# Apparent order and activation energy between surface kinetics and film transport

**Premises and claim.** A precursor at bulk concentration $C_b$ crosses a gas film and is consumed at a surface, where its concentration is $C_s$. The consumption rate $r$, in moles per area and time, is positive towards the surface. The premises are

$$r = k\,C_s^{\,n},\qquad r = h\,(C_b-C_s),\qquad k=k_0\,e^{-E/(RT)},$$

with $n>0$, $E>0$ and $k_0>0$ constant, and with a film coefficient $h>0$ that depends neither on $T$ nor on $C_b$. Define

$$q=\frac{r}{hC_b},\qquad m=\left(\frac{\partial\ln r}{\partial\ln C_b}\right)_{T},\qquad E_{\rm app}=-R\left(\frac{\partial\ln r}{\partial(1/T)}\right)_{C_b}.$$

The claim is

$$\boxed{\,m=\frac{n}{1-q+nq},\qquad E_{\rm app}=\frac{E\,(1-q)}{1-q+nq}\,}$$

The apparent order $m$ compares runs at one temperature. The apparent activation energy $E_{\rm app}$ compares runs at one bulk concentration. A differential such as $d\ln r$ means the relative change $dr/r$, so the units of $r$ do not matter.

## Comment 1: why the two rates are equal

The surface and the film are in steady state, and the precursor does not react inside the film. What enters the film therefore leaves it at the surface, and both expressions give the same $r$. The linear form $h(C_b-C_s)$ is a premise about transport.

Dividing the film equation by $hC_b$ gives

$$q=\frac{C_b-C_s}{C_b},\qquad C_s=(1-q)\,C_b .$$

So $q$ is the fraction of the bulk concentration that is lost across the film. It is also the rate divided by $hC_b$, the rate the film would carry if $C_s$ were zero.

## Comment 2: why there is one steady state

Insert $C_s=(1-q)C_b$ into the surface law and divide by $hC_b$:

$$q=D\,(1-q)^n,\qquad D=\frac{k\,C_b^{\,n-1}}{h}.$$

The function $q-D(1-q)^n$ is continuous and strictly increasing on $0\le q\le1$. It equals $-D<0$ at $q=0$ and $1$ at $q=1$. Hence it has one zero, which lies strictly between these ends. The differentiations below can therefore divide by $q$ and by $1-q$.

For $n=1/2$, squaring gives $q^2+D^2q-D^2=0$. Its positive root is

$$q=\frac{D}{2}\left(\sqrt{D^2+4}-D\right).$$

The other root is negative and drops out, because $q>0$.

## Comment 3: the differentiation in full

The surface concentration responds to every change, so it cannot be held fixed. The surface law gives

$$d\ln r=d\ln k+n\,d\ln C_s .$$

From $C_s=C_b-r/h$ with constant $h$,

$$d\ln C_s=\frac{dC_b-dr/h}{C_s}
=\frac{C_b\,d\ln C_b-(r/h)\,d\ln r}{(1-q)C_b}
=\frac{d\ln C_b-q\,d\ln r}{1-q}.$$

The last step uses $r/h=qC_b$. Substitute this into the first equation and multiply by $1-q$:

$$(1-q)\,d\ln r=(1-q)\,d\ln k+n\,d\ln C_b-nq\,d\ln r .$$

Collecting the terms in $d\ln r$ gives

$$d\ln r=\frac{(1-q)\,d\ln k+n\,d\ln C_b}{1-q+nq}.$$

The denominator is positive, since $0<q<1$ and $n>0$.

*Order.* At fixed $T$, $d\ln k=0$. The coefficient of $d\ln C_b$ is $m=n/(1-q+nq)$.

*Energy.* At fixed $C_b$, $d\ln C_b=0$. The Arrhenius law gives $d\ln k=-(E/R)\,d(1/T)$. Multiplying $d\ln r/d(1/T)$ by $-R$ gives $E_{\rm app}=E(1-q)/(1-q+nq)$. Both parts of the claim are proved.

## Comment 4: what is being averaged

The reciprocal of the order is a weighted mean:

$$\frac1m=\frac{1-q}{n}+q .$$

Thus $m$ lies between $n$ and $1$. It tends to $n$ as $q\to0$ and to $1$ as $q\to1$. In the second limit the rate tends to $hC_b$, which is proportional to $C_b$ whatever the surface order.

The energy has a similar reading in terms of resistances to a small change of rate. At fixed temperature, the film needs a change of concentration difference $1/h$ per unit change of $r$. The surface needs

$$\frac{dC_s}{dr}=\frac{C_s}{nr}=\frac{1-q}{nqh}.$$

The surface share of the total is

$$\frac{(1-q)/(nqh)}{1/h+(1-q)/(nqh)}=\frac{1-q}{1-q+nq}=\frac{E_{\rm app}}{E}.$$

The apparent energy is therefore the intrinsic energy times the surface share of the incremental resistance. This share equals $1-q$ when $n=1$. For $n<1$ the denominator is below $1$ and the share exceeds $1-q$: the surface rate responds less than proportionally to the loss of concentration.

## Comment 5: the two results are linked

Direct substitution of $m$ gives $E_{\rm app}=E(1-qm)$. Solving the reciprocal formula for $q$ when $n\ne1$ gives $qm=(n-m)/(n-1)$, and so

$$\frac{E_{\rm app}}{E}=\frac{1-m}{1-n}\qquad(n\neq1).$$

For half-order kinetics, $E_{\rm app}=2E(1-m)$. If $n$ is known, an order and an energy taken at the same operating point yield $E$ without a value of $h$. For $n=1$ this route closes, because $m=1$ at every $q$.

## Comment 6: why the Arrhenius plot bends

At fixed $C_b$, $q$ is proportional to $r$. The full differential shows that $r$ rises with $k$, and $k$ rises with $T$ because $E>0$. So $q$ rises with temperature. Moreover,

$$\frac{d}{dq}\left(\frac{1-q}{1-q+nq}\right)=-\frac{n}{(1-q+nq)^2}<0 .$$

Hence $E_{\rm app}$ falls as temperature rises. It is a local slope and belongs to one operating point.

Concentration acts differently. At fixed temperature, $d\ln q=(m-1)\,d\ln C_b$. For $n<1$ Comment 4 gives $m<1$, so a higher bulk concentration lowers $q$ and moves the process towards surface control.

## Comment 7: fixed concentration is not fixed pressure

Suppose the precursor is an ideal gas at partial pressure $p$, with the bulk gas at the surface temperature. Then $C_b=p/(RT)$. At fixed $p$, $d\ln C_b=T\,d(1/T)$, because $C_b$ is proportional to $1/T$. The full differential becomes

$$d\ln r=-\frac{E_{\rm app}}{R}\,d(1/T)+mT\,d(1/T).$$

The slope energy at fixed partial pressure is therefore

$$E_p=-R\left(\frac{\partial\ln r}{\partial(1/T)}\right)_p=E_{\rm app}-mRT .$$

## Comment 8: a half order from a crowded surface

The following model surface gives $n=1/2$ for SiH$_4$ on silicon. Let $*$ be a free site and $\theta_*$ the fraction of free sites. Two processes run:

$$\mathrm{SiH_4}+2*\;\rightleftharpoons\;\mathrm{SiH_3}{*}+\mathrm{H}{*},\qquad
\mathrm{SiH_4}+*\;\rightarrow\;\mathrm{Si(film)}+2\,\mathrm{H_2}+* .$$

The second process is growth, with rate $r=k_1C_s\theta_*$. It returns a free site on the new silicon atom. In the model the adsorbates have no other sink than the reverse of the first process, so in steady state the net rate of that process is zero. All net consumption of SiH$_4$ is then growth, as the film balance requires.

The adsorbates form and leave in pairs on an initially bare surface, so each has the same coverage $\theta$. With the adsorption equilibrium constant $K$,

$$\theta^2=KC_s\theta_*^2,\qquad \theta_*+2\theta=1
\quad\Longrightarrow\quad
\theta_*=\frac{1}{1+2\sqrt{KC_s}} .$$

The surface rate is

$$r=\frac{k_1C_s}{1+2\sqrt{KC_s}}\;\longrightarrow\;\frac{k_1}{2\sqrt K}\,C_s^{1/2}
\qquad\text{for } 2\sqrt{KC_s}\gg1 .$$

High coverage thus leaves a half order: one factor $C_s$ comes from the arriving molecule, and a factor $C_s^{-1/2}$ from the scarcity of free sites.

The rate constant is $k=k_1/(2\sqrt K)$. Let $k_1\propto e^{-E_1/(RT)}$ and $K\propto e^{-Q/(RT)}$ with constant prefactors. Then

$$E=E_1-\tfrac12Q .$$

For exothermic adsorption, $Q<0$ and $E>E_1$: heating also frees sites.

## Comment 9: coverage is judged at the surface

The condition for the half order contains $C_s=(1-q)C_b$, so it reads $2\sqrt{K(1-q)C_b}\gg1$. A surface that would be crowded at concentration $C_b$ is less crowded behind the film. Before the limit is taken, the local order of the model rate is

$$\frac{\partial\ln r}{\partial\ln C_s}=1-\frac{\sqrt{KC_s}}{1+2\sqrt{KC_s}}=\frac{1+\theta_*}{2}.$$

Its excess over $1/2$ is half the free-site fraction at the surface. Comment 3 uses the power law through its differential. Its result therefore also holds for this full rate law, if $n$ is the local order at $C_s$ and $E$ is the local energy $-R\,\partial\ln r/\partial(1/T)$ at fixed $C_s$.

## Comment 10: numerical illustration for half-order SiH$_4$ kinetics

Take the model surface of Comment 8 in its high-coverage limit, $n=1/2$. The limit is assumed to hold at the surface concentration of each run below. The bulk concentration of SiH$_4$ is 0.0025 mol/m³ and the central temperature is 900 K. Three parameters are assumed:

- the film coefficient, $h$ = 0.1 m/s;
- the surface rate that would occur at 900 K if $C_s$ equalled $C_b$, namely $kC_b^{1/2}$ = 2 × 10⁻⁴ mol/(m² s);
- the intrinsic activation energy, $E$ = 160 kJ/mol.

The results belong to this model.

**Operating point.** The film could carry at most $hC_b$ = 2.50 × 10⁻⁴ mol/(m² s). Hence $D=kC_b^{1/2}/(hC_b)$ = 0.800. The root in Comment 2 gives $q$ = 0.542. The actual rate is $r=qhC_b$ = 1.35 × 10⁻⁴ mol/(m² s), and the surface concentration is $C_s$ = 0.00115 mol/m³.

**Order and energy.** With $n=1/2$ the denominator is $1-q/2$ = 0.729. The apparent order is $m$ = 0.686, and the apparent activation energy at fixed $C_b$ is $E_{\rm app}$ = 101 kJ/mol. The first-order factor $1-q$ would have given 73.3 kJ/mol, which is too low for this surface law.

**Other temperatures.** Keep $C_b$ and $h$ fixed and scale $D$ by the Arrhenius factor of $k$:

| $T$ (K) | $D$ | $q$ | $m$ | $E_{\rm app}$ (kJ/mol) |
|---|---|---|---|---|
| 850 | 0.227 | 0.203 | 0.556 | 142 |
| 900 | 0.800 | 0.542 | 0.686 | 101 |
| 950 | 2.47 | 0.874 | 0.888 | 35.8 |

The order rises towards 1 while the apparent energy falls, although $n$ and $E$ are the same in every row.

Reciprocal temperature $1/T$ is the horizontal axis of the Arrhenius plot of $r$, drawn for $n=1/2$ with $C_b$ = 0.0025 mol/m³, $h$ = 0.1 m/s and $E$ = 160 kJ/mol held fixed, and with $kC_b^{1/2}$ = 2 × 10⁻⁴ mol/(m² s) at 900 K. On the cold side, at the right, the rate approaches the straight line $kC_b^{1/2}$ of the surface alone. On the hot side it bends away from this line and levels off towards the film limit $hC_b$.

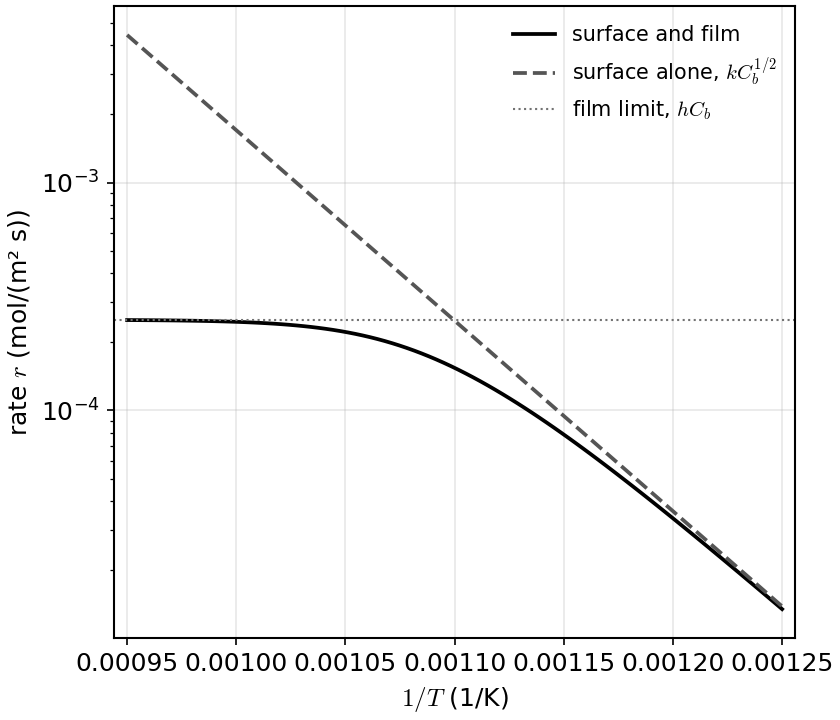

**Fixed partial pressure.** If the bulk gas has the surface temperature, the slope energy at 900 K and fixed SiH$_4$ partial pressure is $E_p=E_{\rm app}-mRT$ = 95.4 kJ/mol.

**Recovery of the intrinsic energy.** The link in Comment 5, applied to the central row, gives $E=E_{\rm app}/[2(1-m)]$ = 160 kJ/mol, the value put into the model.